# Quadratic voltage coefficient of MIM capacitors: thickness scaling and stack rule

Let the permittivity of a dielectric film change with the square of the field. A metal–insulator–metal (MIM) capacitor made from it then has a capacitance per area

$$c(V)=c_0\,(1+\alpha V^2+\dots),$$

where $c_0$ is the value at zero bias and $\alpha$ is the quadratic voltage coefficient. For one uniform film of thickness $d$, and for layers $i$ in series, two rules hold:

$$\alpha=\frac{a}{d^2}=\frac{a\,c_0^2}{\varepsilon^2},\qquad\qquad \alpha=\sum_i\alpha_i\left(\frac{c_0}{c_i}\right)^3 .$$

Both are derived below in two ways, and then applied to a model silicon nitride capacitor of 2 fF/µm².

## Conventions

- $D$ is the electric displacement, $E$ the field, and $q$ the charge per area on the positive electrode.
- Permittivity means the differential quantity $dD/dE$. Each material obeys
$$\frac{dD}{dE}=\varepsilon\,(1+aE^2),\qquad D=\varepsilon\left(E+\frac{a}{3}E^3\right), \tag{1}$$
with zero-field permittivity $\varepsilon=\kappa\,\varepsilon_{\mathrm v}$, where $\varepsilon_{\mathrm v}$ is the vacuum permittivity. The coefficient $a$ may have either sign.
- Capacitance means the small-signal quantity $c=dq/dV$ at bias $V$.
- Layer $i$ has thickness $d_i$ and, taken alone, the zero-bias capacitance $c_i=\varepsilon_i/d_i$ and the coefficient $\alpha_i$. All layers have the same area, so ratios of $c$ equal ratios of total capacitance.

The definitions matter by a factor of three. If a data set defines permittivity as the ratio $D/E=\varepsilon(1+bE^2)$, then $D=\varepsilon(E+bE^3)$, and comparison with (1) gives $a=3b$. Likewise, integrating $c(V)$ gives $q/V=c_0(1+\alpha V^2/3+\dots)$, so a coefficient read from $q/V$ is one third of $\alpha$.

## Derivation 1: add the layer voltages at equal charge

**One film.** The field in a uniform film is $E=V/d$, and Gauss's law at the electrode gives $q=D$. From (1),

$$c=\frac{dq}{dV}=\frac{1}{d}\frac{dD}{dE}=\frac{\varepsilon}{d}\left(1+\frac{a}{d^2}V^2\right).$$

Hence $c_0=\varepsilon/d$ and $\alpha=a/d^2$. Eliminating $d$ gives $\alpha=a c_0^2/\varepsilon^2$. For a given material the coefficient therefore grows as the square of the capacitance density.

**One layer of a stack.** Integrating the layer's capacitance from zero voltage gives

$$q=c_i\left(V_i+\frac{\alpha_i}{3}V_i^3\right).$$

The stack needs the voltage as a function of charge. Put $u=q/c_i$ and try $V_i=u+ku^3$. Substitution gives

$$u=u+\left(k+\frac{\alpha_i}{3}\right)u^3+O(u^5),$$

so $k=-\alpha_i/3$ and

$$V_i=\frac{q}{c_i}-\frac{\alpha_i}{3}\frac{q^3}{c_i^3}+O(q^5). \tag{2}$$

**The stack.** With no charge between the layers, $D$ is the same in all of them, and each layer carries the same $q$. The voltages add:

$$V=\frac{q}{c_0}-\frac{S}{3}q^3+O(q^5),\qquad \frac1{c_0}=\sum_i\frac1{c_i},\qquad S=\sum_i\frac{\alpha_i}{c_i^3}.$$

Differentiate and take the reciprocal:

$$c=\left(\frac{dV}{dq}\right)^{-1}=\frac{c_0}{1-c_0Sq^2+O(q^4)}=c_0\left(1+c_0Sq^2\right)+O(q^4).$$

To lowest order $q=c_0V$, and its correction is of order $V^3$. Therefore

$$c=c_0\left(1+c_0^3S\,V^2\right)+O(V^4),\qquad \alpha=c_0^3S=\sum_i\alpha_i\left(\frac{c_0}{c_i}\right)^3. \tag{3}$$

The cube has a direct reading. Two powers of $c_0/c_i$ come from the square of the voltage share $V_i/V$. The third is the share of layer $i$ in the total inverse capacitance $1/c_0$.

## Derivation 2: make the co-energy stationary at fixed voltage

This route starts from an energy function for the whole film and lets $\varepsilon(x)$ and $a(x)$ vary with the depth $x$.

**The energy function.** Define the co-energy density as the integral of $D$ over $E$:

$$w(x,E)=\int_0^E D\,dE'=\varepsilon\left(\frac{E^2}{2}+\frac{aE^4}{12}\right).$$

Among all field profiles with $\int E\,dx=V$, look for the one that makes $\int w\,dx$ stationary. With a Lagrange multiplier $\lambda$ for the voltage,

$$\delta\int\left(w-\lambda E\right)dx=\int\left(D-\lambda\right)\delta E\,dx=0 .$$

The stationary profile thus has $D=\lambda$ at every depth. This is Gauss's law for a film without space charge, and $\lambda=q$. Let $U(V)$ be the stationary value of $\int w\,dx$. When the voltage changes by $dV$,

$$dU=\int D\,dE\,dx=q\int dE\,dx=q\,dV .$$

Hence $q=dU/dV$, and the capacitance is the curvature of the co-energy:

$$c=\frac{d^2U}{dV^2}. \tag{4}$$

**The linear problem.** For $a=0$ the stationary profile is

$$E_0(x)=\frac{c_0V}{\varepsilon(x)},\qquad \frac1{c_0}=\int\frac{dx}{\varepsilon(x)},$$

and its co-energy is $c_0V^2/2$.

**The nonlinear term.** Write the true field as $E=E_0+\eta$. Both profiles give the same voltage, so $\int\eta\,dx=0$. Equation (1) contains odd powers of the field alone, so $E$ is odd in $V$. Its part linear in $V$ is $E_0$, and $\eta$ starts at $V^3$. The quadratic part of the co-energy becomes

$$\int\frac{\varepsilon E^2}{2}\,dx=\frac{c_0V^2}{2}+c_0V\int\eta\,dx+\int\frac{\varepsilon\eta^2}{2}\,dx .$$

The middle term vanishes and the last is of order $V^6$. In the quartic part, replacing $E$ by $E_0$ changes the result by terms of order $E_0^3\eta$, again $V^6$. The co-energy up to $V^4$ therefore needs the linear field profile and no more:

$$U=\frac{c_0V^2}{2}+\frac1{12}\int\varepsilon a\left(\frac{c_0V}{\varepsilon}\right)^4dx+O(V^6)
=\frac{c_0V^2}{2}+\frac{c_0^4V^4}{12}\int\frac{a}{\varepsilon^3}\,dx+O(V^6).$$

Two derivatives, as in (4), give

$$c=c_0\left(1+\alpha V^2\right)+O(V^4),\qquad \alpha=c_0^3\int\frac{a(x)}{\varepsilon(x)^3}\,dx. \tag{5}$$

**Back to films and layers.** For one uniform film the integral is $ad/\varepsilon^3$, and $c_0=\varepsilon/d$ gives $\alpha=a/d^2$. For a stack the integral is a sum over layers,

$$\alpha=c_0^3\sum_i\frac{a_id_i}{\varepsilon_i^3}.$$

Since $\alpha_i/c_i^3=(a_i/d_i^2)(d_i/\varepsilon_i)^3=a_id_i/\varepsilon_i^3$, this is the stack rule (3).

## What each route assumes

Both routes share these premises:

1. The plates are parallel, the layers are laterally uniform, and the thicknesses do not change with voltage.
2. At each depth $D$ is a single-valued, odd function of the field at the same instant. Terms of order $E^4$ in the permittivity may be added to (1) without changing $\alpha$: they add terms of order $E^5$ to $D$ and enter $c$ at order $V^4$.
3. No current flows through the dielectric, and no charge sits in the layers or between them.
4. The electrodes drop no voltage and add no built-in potential, so zero bias means zero field.

Derivation 1 also assumes that the film consists of uniform layers, each with its own $c_i$ and $\alpha_i$. It takes the equality of charge as its starting point. It also inverts the charge–voltage relation to third order, which is possible because the slope $c_i$ at zero voltage is positive.

Derivation 2 assumes that the co-energy density exists, which premise 2 secures. It needs no inversion and no division into layers, and the equality of $D$ comes out as the stationarity condition. In return it needs the argument that the field correction $\eta$ enters the co-energy at order $V^6$.

## The stack rule at fixed capacitance density

A designer often has $c_0$ prescribed. Let $f_i=c_0/c_i$ be the share of the voltage across layer $i$ at low bias; the shares add up to one. Let

$$s_i=\frac{a_ic_0^2}{\varepsilon_i^2}$$

be the coefficient of a single film of material $i$ with the full density $c_0$. From $f_i=c_0d_i/\varepsilon_i$ it follows that $\alpha_if_i^2=s_i$, and (3) becomes

$$\alpha=\sum_i f_i\,s_i. \tag{6}$$

At fixed capacitance density, the stack coefficient is the mean of the single-film coefficients, weighted by voltage share.

Two layers cancel when $f_1s_1+f_2s_2=0$. With positive shares this requires coefficients of opposite sign. Together with $f_1+f_2=1$,

$$f_1=\frac{s_2}{s_2-s_1},\qquad d_i=\frac{f_i\varepsilon_i}{c_0},\qquad \frac{d_2}{d_1}=-\frac{a_1}{a_2}\left(\frac{\varepsilon_2}{\varepsilon_1}\right)^3. \tag{7}$$

The thickness ratio does not contain $c_0$. Scaling both layers by the same factor changes the capacitance density and preserves the cancellation.

## Worked example: a model nitride capacitor

The required density is 2 fF/µm². For the model nitride, assume a relative permittivity $\kappa_1$ = 7 and a nonlinearity $a_1$ = 0.02 nm²/V². For a second model dielectric, assume $\kappa_2$ = 4 and $a_2$ = −0.01 nm²/V². The results below belong to this model. The unit ppm denotes parts per million.

**Single film.** The thickness is $d=\varepsilon_1/c_0$ = 31.0 nm. The coefficient is $\alpha=a_1/d^2$ = 20.8 ppm/V². At a bias of 5 V the capacitance changes by 521 ppm.

**Compensated stack.** A single film of the second material with the same density would have $s_2$ = −31.9 ppm/V². Equation (7) then gives the design:

| Quantity | Layer 1 (model nitride) | Layer 2 |
|---|---|---|
| Voltage share $f_i$ | 0.605 | 0.395 |
| Thickness $d_i$ (nm) | 18.7 | 7.00 |
| Own coefficient $\alpha_i$ (ppm/V²) | 56.9 | −204 |
| Contribution $f_is_i$ (ppm/V²) | 12.6 | −12.6 |

The two contributions cancel, although the layers' own coefficients differ in magnitude. The thickness ratio $d_2/d_1$ is 0.373.

## What remains after cancellation

Take law (1) as it stands, without higher terms, and carry (2) one order further. With $u=q/c_i$, the next term is fixed by the same substitution:

$$V_i=u-\frac{\alpha_i}{3}u^3+\frac{\alpha_i^2}{3}u^5+O(u^7).$$

Summing over the layers with $S=0$ and differentiating gives

$$\frac{dV}{dq}=\frac1{c_0}+\frac53\,q^4\sum_i\frac{\alpha_i^2}{c_i^5}+O(q^6).$$

The reciprocal, with $q=c_0V$ to lowest order, is $c=c_0(1+\gamma V^4)+O(V^6)$, where

$$\gamma=-\frac53\sum_i\alpha_i^2f_i^5=-\frac53\left(f_1s_1^2+f_2s_2^2\right)=\frac53\,s_1s_2 .$$

The second step uses $\alpha_if_i^2=s_i$, and the last inserts the shares from (7). Because $s_1$ and $s_2$ have opposite signs, $\gamma$ is negative: in this model a balanced stack loses capacitance at high bias. At 5 V the change is −0.692 ppm.

The curve of the balanced stack is almost flat, while those of the two single films bend away from zero in opposite directions. Plotted is the relative capacitance change against bias, with all three capacitors at 2 fF/µm² and the stack represented by its fourth-order term $\gamma V^4$.

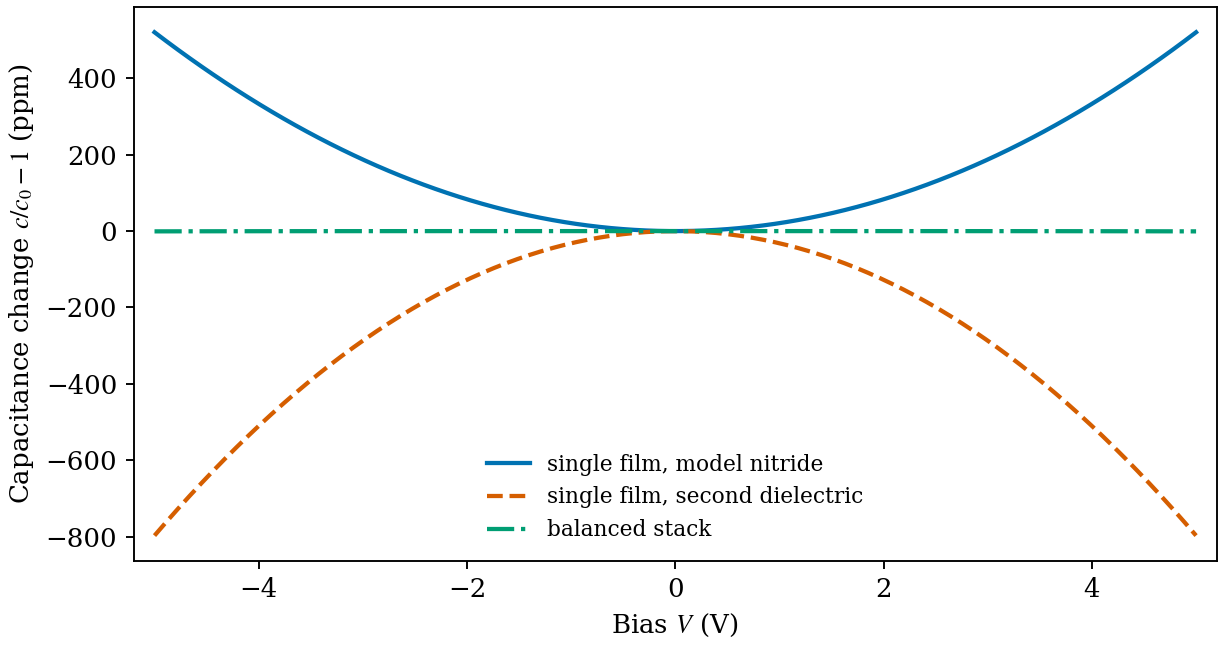

## Effect of a thickness error

Let layer 2 be thicker than designed by a fraction $\tau$, with layer 1 unchanged. The sum of $a_id_i/\varepsilon_i^3$ is then no longer zero but $\tau a_2d_2/\varepsilon_2^3$. The inverse capacitance grows by the factor $1+\tau f_2$. Hence

$$\alpha=\frac{\tau f_2s_2}{(1+\tau f_2)^3}.$$

For an error of 5 percent the model stack has $\alpha$ = −0.594 ppm/V². At 5 V this contributes −14.9 ppm, which is larger in magnitude than the fourth-order remainder.

## Effect of charge retained between the layers

Premise 3 fails if a film stores charge at its internal interface. Let a fixed charge $\sigma$ per area sit between layers 1 and 2, and let $V$ be the potential of the electrode next to layer 1 relative to the other. With $D$ counted positive from layer 1 towards layer 2, $D_1=q$ and $D_2=q+\sigma$. Put $g_i=\alpha_i/c_i^3$ and apply (2) to each layer with its own $D$:

$$\frac{dV}{dq}=\frac1{c_0}-g_1q^2-g_2(q+\sigma)^2 .$$

In the balanced stack $g_1=-g_2$. The terms in $q^2$ still cancel, but a cross term survives:

$$\frac{dV}{dq}=\frac1{c_0}-g_2\sigma\,(2q+\sigma).$$

To first order in the nonlinearity,

$$c=c_0\left[1+c_0g_2\sigma(2q+\sigma)\right],\qquad q=c_0\left(V-\frac{\sigma}{c_2}\right).$$

The capacitance now has a term linear in voltage, $c_0\beta V$, with

$$\beta=2c_0^2g_2\sigma=\frac{2f_2s_2\,\sigma}{c_0}. \tag{8}$$

For an assumed retained density of 10¹² positive elementary charges per cm², the model gives $\beta$ = −20.2 ppm/V. Reversing the sign of the stored charge reverses the sign of $\beta$. When that charge decays, the linear coefficient decays in proportion to it.

## Problems

**1. Higher density.** The model nitride is used as a single film at 4 fF/µm². Find its thickness and coefficient.

*Solution.* The thickness is $\varepsilon_1/c_0$ = 15.5 nm. Doubling the density quadruples the coefficient, which becomes 83.3 ppm/V².

**2. A film cut in two.** Show that the stack rule gives the correct coefficient when a uniform film is regarded as two equal halves.

*Solution.* Each half has thickness $d/2$, so $\alpha_i=4a/d^2$ and $c_0/c_i=1/2$. The rule gives $2\cdot(4a/d^2)/8=a/d^2$, as for the whole film.

**3. Layers that are not symmetric.** Each layer now has $c_i(1+\beta_iV_i+\alpha_iV_i^2)$. Find the stack coefficients, and apply them to two identical layers placed in opposite orientation.

*Solution.* Integration gives $q=c_i(V_i+\beta_iV_i^2/2+\alpha_iV_i^3/3)$. With $u=q/c_i$, inversion by substitution gives

$$V_i=u-\frac{\beta_i}{2}u^2+\left(\frac{\beta_i^2}{2}-\frac{\alpha_i}{3}\right)u^3+\dots$$

The stack obeys the same relation with $u=q/c_0$ and its own $\beta$ and $\alpha$. Since $q/c_i=f_i\,q/c_0$, adding the layer voltages and comparing powers of $q$ yields

$$\beta=\sum_i\beta_if_i^2,\qquad \alpha-\frac32\beta^2=\sum_if_i^3\left(\alpha_i-\frac32\beta_i^2\right).$$

Rule (3) is the case in which every $\beta_i$ is zero. Reversing a layer changes the sign of its $\beta_i$ and leaves $\alpha_i$ unchanged. Two identical layers in opposite orientation have $f_i=1/2$, so $\beta=0$ and $\alpha=(\alpha_1-3\beta_1^2/2)/4$. The linear term cancels, and the linear coefficients of the layers lower the quadratic one.